# How fast can a chiral wall write a dot?

A spin-orbit write pulse nucleates a reversed domain at one edge of a dot, and a domain wall then sweeps to the other edge. Two coordinates, the wall position $q$ and the wall angle $\varphi$, give a speed limit and a bound on the crossing time.

## The model and its conventions

The model dot belongs to a heavy-metal/ferromagnet/oxide memory cell. Its diameter is $d=$ 200 nm, and its interfacial chiral exchange constant is $D=$ 0.05 mJ/m². The premises are:

- The wall is straight, edge forces are zero, and the applied field is zero.
- The profile is rigid: $\theta(x,t)=2\arctan e^{(x-q)/\Delta}$, with constant width parameter $\Delta$ and uniform $\varphi(t)$. The magnetization points up on the left and down on the right.
- Wall shape anisotropy and the field-like torque are zero.
- Profile integrals extend over the whole $x$ axis.

With $\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$, the chiral energy density is

$$-D\,(m_z\partial_x m_x-m_x\partial_x m_z),\qquad D>0 .$$

Integrated across the wall, it gives the energy per wall area $-\pi D\cos\varphi$. The wall at rest is therefore a Néel wall with $\varphi=0$.

The equation of motion, with $\gamma>0$ and damping $\alpha>0$, is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\left(\mathbf B_{\rm eff}+B_J\,\mathbf m\times\hat{\mathbf y}\right)+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Here $\mathbf B_{\rm eff}=-M_s^{-1}\,\delta E/\delta\mathbf m$, and $B_J$ is the damping-like spin-orbit field, taken proportional to the current density.

**Pause and predict.** Which coordinate does the current push directly: $q$ or $\varphi$?

## Two equations for the wall

Take the polar and azimuthal components of the equation of motion, multiply each by $\sin\theta$, and integrate over $x$. The integrals needed are

$$\int\sin\theta\,dx=\pi\Delta,\qquad \int\sin^2\theta\,dx=2\Delta,\qquad \int\sin\theta\cos\theta\,dx=0 .$$

Since $\dot\theta=-\dot q\sin\theta/\Delta$, the two components become

$$\dot q=v_D\sin\varphi+\alpha\Delta\dot\varphi,\qquad v_D=\frac{\pi\gamma D}{2M_s},\tag{1}$$

$$\Delta\dot\varphi+\alpha\dot q=w\cos\varphi,\qquad w=\frac{\pi}{2}\gamma\Delta B_J.\tag{2}$$

The answer to the question is $\varphi$: at $\alpha=0$ the drive $w$ enters $\dot\varphi$ alone. The chiral energy then turns the rotated angle into motion through equation (1).

**Pause and predict.** The drive in equation (2) carries a factor $\cos\varphi$. What happens to it as a strong current rotates the wall?

## The steady speed saturates

Set $\dot\varphi=0$. Equations (1) and (2) give

$$\tan\varphi_*=\frac{w}{\alpha v_D},\qquad v=v_D\sin\varphi_*=\frac{v_D\,w}{\sqrt{w^2+\alpha^2v_D^2}} .$$

As $w\to\infty$, the angle tends to $\pi/2$, the drive term $w\cos\varphi_*=\alpha v$ tends to $\alpha v_D$, and

$$v\to v_D=\frac{\pi\gamma D}{2M_s}.$$

For finite $w>0$, $v<v_D$. A wall that moves steadily over the whole distance therefore needs

$$\frac dv>\frac{d}{v_D}=\frac{2M_sd}{\pi\gamma D}.$$

For numbers, take an assumed $M_s=$ 1000 kA/m and an assumed $g=$ 2, with $\gamma=g\mu_B/\hbar$. Then $v_D=$ 13.8 m/s and $d/v_D=$ 14.48 ns.

**Pause and predict.** Suppose instead that the wall starts at $\varphi=0$, not at $\varphi_*$. Does $d/v_D$ still bound its crossing time?

## A bound for any pulse shape

Eliminate $\dot q$ from equations (1) and (2):

$$(1+\alpha^2)\Delta\dot\varphi=w\cos\varphi-\alpha v_D\sin\varphi.\tag{3}$$

At $\varphi=\pi/2$ the right side is $-\alpha v_D<0$. At $\varphi=-\pi/2$ it is $+\alpha v_D>0$. These signs hold for every value of $w$, so a wall starting at $\varphi=0$ stays between the two angles under any bounded pulse $w(t)$.

Now integrate equation (1) from $q=0$, $\varphi=0$ to the crossing time $T$:

$$d=v_D\int_0^T\sin\varphi\,dt+\alpha\Delta\,\varphi(T)<v_DT+\frac{\pi}{2}\alpha\Delta .$$

Hence

$$T>\frac{d-\pi\alpha\Delta/2}{v_D}.\tag{4}$$

Rotation itself can carry the wall forward by up to $\pi\alpha\Delta/2$. The steady-motion bound must be lowered by this allowance when the wall starts from rest.

With an assumed $\Delta=$ 10 nm and an assumed $\alpha=$ 0.05, the allowance is 0.785 nm, and bound (4) is 14.42 ns.

**Pause and predict.** Can a constant pulse come arbitrarily close to bound (4)?

## Solving the constant pulse

Let $w>0$ be constant from $t=0$, and define $u=\varphi_*-\varphi$. Equation (3) becomes

$$\dot u=-\frac{\sin u}{\tau},\qquad \tau=\frac{(1+\alpha^2)\Delta}{\sqrt{w^2+\alpha^2v_D^2}} .$$

With $u(0)=\varphi_*$, its solution is

$$\tan\frac u2=\tan\frac{\varphi_*}{2}\,e^{-t/\tau}.$$

To integrate equation (1), write $\sin\varphi=\sin\varphi_*\cos u-\cos\varphi_*\sin u$ and use

$$\int_0^t\sin u\,dt'=\tau\varphi,\qquad \int_0^t\cos u\,dt'=t+2\tau\ln\frac{\cos(\varphi_*/2)}{\cos(u/2)} .$$

The position follows in closed form:

$$q(t)=vt+2v\tau\ln\frac{\cos(\varphi_*/2)}{\cos(u/2)}-v_D\tau\varphi\cos\varphi_*+\alpha\Delta\varphi.\tag{5}$$

As $w\to\infty$ at fixed $t>0$, $\tau\to0$, $v\to v_D$ and $\varphi\to\pi/2$. Equation (5) then tends to $q=v_Dt+\pi\alpha\Delta/2$. The answer is yes: for $d>\pi\alpha\Delta/2$, strong constant pulses approach bound (4), which therefore cannot be raised within this model.

## Compare the model with the limit

The three values of $B_J$ below are assumed. The crossing time $T$ solves $q(T)=d$ in equation (5).

| $B_J$ (mT) | $\varphi_*$ (degrees) | $v$ (m/s) | $d/v$ (ns) | $T$ from rest (ns) |
|---:|---:|---:|---:|---:|
| 0.2 | 38.7 | 8.63 | 23.18 | 33.49 |
| 1 | 76.0 | 13.4 | 14.92 | 17.71 |
| 100 | 89.9 | 13.8 | 14.48 | 14.45 |

In the first two rows, the wall loses time while it rotates, so $T>d/v$. In the third row, the forward shift from rotation outweighs that loss: $T$ lies below $d/v_D$ but above bound (4).

$B_J$ runs from 0.2 to 100 mT in the plot of the crossing time $T$ from rest and the steady-motion time $d/v$, with $d=$ 200 nm, $D=$ 0.05 mJ/m², $M_s=$ 1000 kA/m, $g=$ 2, $\Delta=$ 10 nm and $\alpha=$ 0.05 held fixed. At weak drive $T$ lies well above $d/v$. As the drive grows, the gap closes and both curves flatten close to bound (4), so a stronger current then saves almost no time.

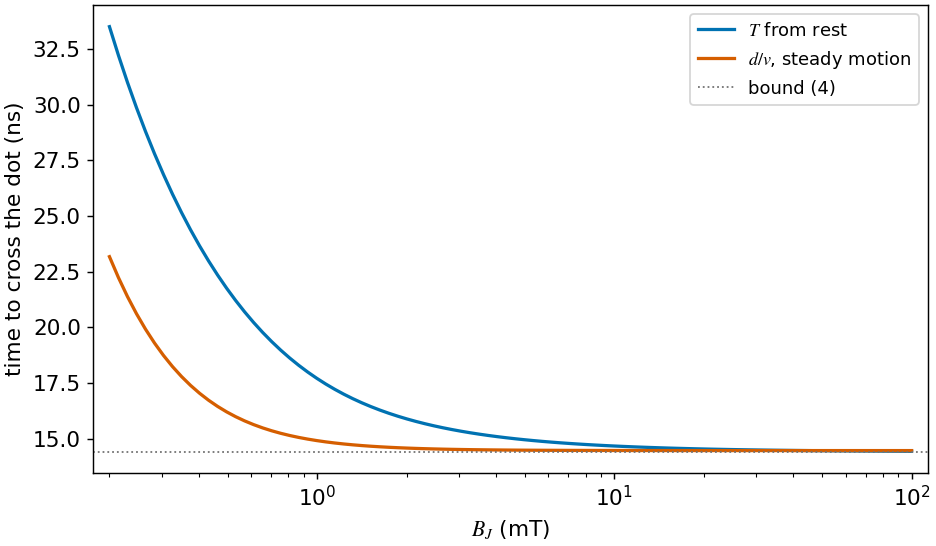

**Final prediction.** Double $D$ and keep $M_s$, $g$, $d$, $\alpha$ and $\Delta$ fixed. What happens to the speed limit and to bound (4)?

The speed limit $v_D$ doubles and the bound halves, because the numerator $d-\pi\alpha\Delta/2$ does not contain $D$. Raising the current instead brings the steady speed closer to $v_D$ but leaves $v_D$ itself unchanged. If nucleation takes a time $t_n$ before the wall starts at $q=0$, $\varphi=0$, the total write time exceeds

$$t_n+\frac{2M_s}{\pi\gamma D}\left(d-\frac{\pi}{2}\alpha\Delta\right).$$